Selectivity required by non-uniformity and overetch

When a film is etched down to a stop layer, different sites of the wafer clear at different times. A site that clears early exposes its stop layer until the process ends. The selectivity must be high enough that the stop layer survives at the site exposed longest and etched fastest. This text derives that selectivity from the spread of film thickness, the spread of etch rate and the overetch.

1. Premises and conventions

The film to be removed has nominal thickness h. Its local thickness is H, with

h(1 − d) ≤ H ≤ h(1 + d), 0 ≤ d < 1.

The nominal film etch rate is R, a thickness per time. The local rate is gR, where the factor g is constant in time at each site and satisfies

1 − u ≤ g ≤ 1 + u, 0 ≤ u < 1.

Both d and u are half-ranges: a variation of ±u means extreme values, not a standard deviation.

The selectivity S is the film rate divided by the stop-layer rate. The factor g is shared by both materials, so the stop layer etches locally at gR/S, and S has the same value at every site.

The stop layer is not etched while film covers it. It starts to etch at its full local rate as soon as the film above it is gone. Its initial thickness b is uniform.

The fractional overetch o ≥ 0 is counted from the clearing time of the slowest possible site. If that time is t_slow, the process time is

T = (1 + o) t_slow.

The permitted stop-layer loss is a, with 0 < a < b. The first part of the derivation treats etching as continuous in time; section 7 replaces time by a whole number of etch cycles.

2. Process time

A site of thickness H and rate gR clears when the removed thickness equals H:

gR t_c = H, so t_c = H/(gR).

This time increases with H and decreases with g. Its largest value within the stated ranges therefore belongs to the thickest film and the lowest rate:

t_slow = h(1 + d)/[R(1 − u)].

With the overetch added, the process time is

T = (1 + o)(1 + d)h/[R(1 − u)].

Since o ≥ 0, T is at least as long as every local clearing time, and no film remains anywhere.

3. Stop-layer loss at one site

The stop layer is exposed from t_c to T. As long as it is not etched through, its loss is the local rate times the exposure time:

L = (gR/S)(T − t_c).

Inserting t_c = H/(gR) cancels the local rate in the second term:

L = (gRT − H)/S.

This form has a direct reading. The product gRT is the film thickness that the process could remove at the site. The thickness H uses up part of this capacity. The rest acts on the stop layer, reduced by the factor S.

4. The worst site

At fixed T, the loss has the derivatives

∂L/∂g = RT/S > 0 and ∂L/∂H = −1/S < 0.

The loss grows with g and falls with H throughout the permitted ranges. Its maximum is therefore at g = 1 + u and H = h(1 − d), the thin and fast site. Inserting these values and T gives

L_max = (1/S)[R(1 + u)(1 + o)(1 + d)h/(R(1 − u)) − h(1 − d)].

The rate R cancels, and h can be taken out:

L_max = (h/S) B,

B = (1 + d)(1 + o)(1 + u)/(1 − u) − (1 − d).

The dimensionless number B is the worst excess etch capacity in units of the nominal film thickness. It contains the rate spread twice. The slow site lengthens the process by 1/(1 − u), and the fast site then etches during that process with the factor 1 + u.

The value L_max is reached if a thin and fast site is present and T is set by the formula above. If no site combines both extremes, L_max is an upper bound, because L at every permitted pair of g and H is no larger.

The opposite corner gives the smallest loss. At g = 1 − u and H = h(1 + d),

L_min = (h/S)[(1 + o)(1 + d) − (1 + d)] = (h/S) o(1 + d).

Here the overetch is the sole source of loss. The difference between the two corners is

L_max − L_min = (h/S)[2d + 2u(1 + o)(1 + d)/(1 − u)].

The spread of film thickness and rate is thus passed on to the stop layer, divided by S. The overetch enlarges the part that comes from the rate.

5. Minimum selectivity

The requirement is L_max ≤ a. Since S and a are positive, multiplying by S/a gives

S ≥ S_min = (h/a) B.

Because a < b, a process that meets this condition does not etch through the stop layer, so the loss formula applies at every site. If S is below S_min, the worst site loses more than a: either the formula gives a loss above a, or the whole thickness b > a is consumed.

The contributions to B can be separated exactly. First write the ratio of rates as

(1 + u)/(1 − u) = 1 + 2u/(1 − u).

Then split the factor 1 + o into 1 and o:

B = (1 + d)(1 + u)/(1 − u) − (1 − d) + o(1 + d)(1 + u)/(1 − u).

Using the ratio in the first term yields

B = 2d + 2u(1 + d)/(1 − u) + o(1 + d)(1 + u)/(1 − u).

The first term is the thickness range. The second is the effect of the rate range. The third is the effect of the overetch, enlarged by both spreads. With o = 0 the third term vanishes, but the first two remain. Even a process stopped at the moment of last clearing therefore needs the selectivity

S_0 = (h/a)[2d + 2u(1 + d)/(1 − u)].

To first order in d, u and o, the products drop out and

B ≈ 2d + 2u + o.

In the exact sum, the factors 1 + d, 1 + u and 1/(1 − u) are each at least 1. Hence B ≥ 2d + 2u + o, and the first-order estimate never gives a selectivity above S_min. A specification based on it can be too low.

6. Inverse use and two other conventions

If S is given, the condition can be solved for the permitted overetch. Setting hB/S = a and moving the thickness term to the other side gives

(1 + d)(1 + o)(1 + u)/(1 − u) = Sa/h + 1 − d.

The largest permitted overetch is therefore

o_max = (1 − u)(Sa/h + 1 − d)/[(1 + d)(1 + u)] − 1.

It is non-negative exactly when S ≥ S_0. For a smaller S, no process time both clears the slowest site and protects the stop layer at the worst site.

A recipe may count overetch from the nominal clearing time h/R instead. Call this fraction p, so that T = (1 + p)h/R. The loss formula of section 3 then gives

L_max = (h/S)[(1 + p)(1 + u) − (1 − d)].

The thickest and slowest site clears if its capacity covers its thickness:

(1 + p)(1 − u) ≥ 1 + d.

Equating the two expressions for T gives the conversion

1 + p = (1 + o)(1 + d)/(1 − u).

The same percentage thus describes different process times in the two conventions whenever d or u is positive. The reference time must be stated with the overetch.

The second convention concerns the shared rate variation. Suppose instead that the stop layer has its own factor k, independent of g, with 1 − v ≤ k ≤ 1 + v and 0 ≤ v < 1. Let S now be the ratio of the nominal rates. The loss becomes

L = (kR/S)[T − H/(gR)].

The bracket is non-negative, so L does not decrease with k. It grows with g and falls with H. The maximum is at k = 1 + v, g = 1 + u and H = h(1 − d):

L_max = (h/S)(1 + v)[(1 + o)(1 + d)/(1 − u) − (1 − d)/(1 + u)].

For v = u, multiplying out the bracket returns hB/S. Independent variations of equal size therefore have the same worst case as a shared variation. For v = 0, the loss is hB/[S(1 + u)], smaller by the factor 1 + u.

7. Etching in whole cycles

In atomic layer etching, modification and removal form one cycle. Let E be the nominal film thickness removed per cycle, gE its local value, and gE/S the local removal of the stop layer per cycle. In the cycle that finishes the film, the unused part of the capacity gE is taken to act on the stop layer with the same reduction by S.

The capacity after N cycles is NgE. It replaces gRT in the loss formula:

L = (NgE − H)/S.

The slowest site needs h(1 + d)/[E(1 − u)] cycles, in general not a whole number. With overetch, the process needs

x = (1 + o)(1 + d)h/[E(1 − u)]

cycles, and N is the smallest whole number not below x. The worst site is again thin and fast, so the minimum selectivity is

S_cyc = [NE(1 + u) − h(1 − d)]/a.

If N = x, this equals S_min. Otherwise N exceeds x by less than one cycle, which gives

S_min ≤ S_cyc < S_min + E(1 + u)/a.

Rounding up the cycle count can therefore raise the required selectivity, by less than the capacity of one fast cycle divided by the permitted loss.

8. Numerical illustration: tungsten over a titanium nitride liner

Consider a model stack with h = 20 nm of tungsten on a TiN liner of thickness b = 1 nm. At least 0.5 nm of liner must remain everywhere, so the permitted loss is

a = b − 0.5 nm = 0.5 nm.

The process parameters are assumed: a thickness half-range d = 0.05, a rate half-range u = 0.04 shared by both materials, and an overetch o = 0.2 counted from the slowest clearing time. The results are those of this model and are not measured selectivities of tungsten and TiN.

Process time. In units of the nominal clearing time h/R,

TR/h = (1 + o)(1 + d)/(1 − u) = 1.3125.

The overetch counted from the nominal clearing time is therefore p = 0.3125, compared with o = 0.2.

Excess capacity. At the thin and fast site,

B = (TR/h)(1 + u) − (1 − d) = 0.415.

Multiplied by h, this is a capacity to remove a further 8.30 nm of tungsten after the site has cleared.

Minimum selectivity. Dividing this length by the permitted loss gives

S_min = hB/a = 16.6.

Its three contributions are:

Thickness range, (h/a)2d: 4
Rate range, (h/a)2u(1 + d)/(1 − u): 3.50
Overetch, (h/a)o(1 + d)(1 + u)/(1 − u): 9.10

The overetch contributes more than the two spreads together. Without overetch, the model still requires S_0 = 7.50. The first-order estimate 2d + 2u + o would give a selectivity of 15.2, which is below S_min and would allow a liner loss of 0.546 nm at the worst site.

Dropping the products in B, as in the first-order step of section 5, gives the lower curve of required selectivity against u, while the exact sum gives the upper one. Both are drawn for d = 0.05, o = 0.2, h = 20 nm and a = 0.5 nm. The estimate lies below S_min over the whole range shown, and the gap widens as u grows.

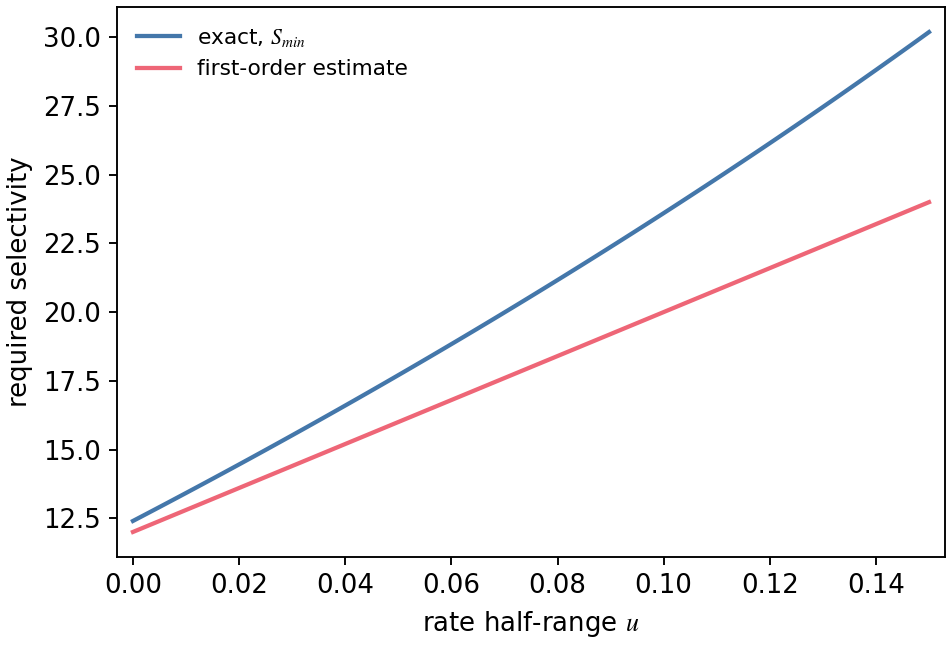

Losses at the four corners. With S = S_min, the liner loses:

Thick film, slow site: 0.253 nm
Thin film, slow site: 0.373 nm
Thick film, fast site: 0.380 nm
Thin film, fast site: 0.500 nm

The last value equals the permitted loss, and the other three are smaller, as the derivatives in section 4 require.

Effect of better control. Starting from the assumed values, a reduction by one percentage point in one parameter lowers S_min as follows:

Rate half-range u: by 1.08
Thickness half-range d: by 0.920
Overetch o: by 0.455

Per percentage point, the rate half-range has the largest effect in this model.

Effect of the overetch convention. If the same fraction 0.2 were counted from the nominal clearing time, the slowest site would still clear, since (1 + p)(1 − u) = 1.152 exceeds 1 + d = 1.05. The required selectivity would then be 11.9. The difference from S_min comes entirely from the shorter process time.

Permitted overetch. For an assumed selectivity of 20, the inverse formula gives o_max = 27.47 % for continuous etching.

Whole cycles. Let the nominal tungsten removal per cycle be an assumed E = 0.3 nm. The process needs x = 87.5 cycles and is therefore run with N = 88 cycles. The required selectivity becomes

S_cyc = [NE(1 + u) − h(1 − d)]/a = 16.912.

For this cycle count, the model stack keeps at least 0.5 nm of liner at every site if the selectivity is at least S_cyc.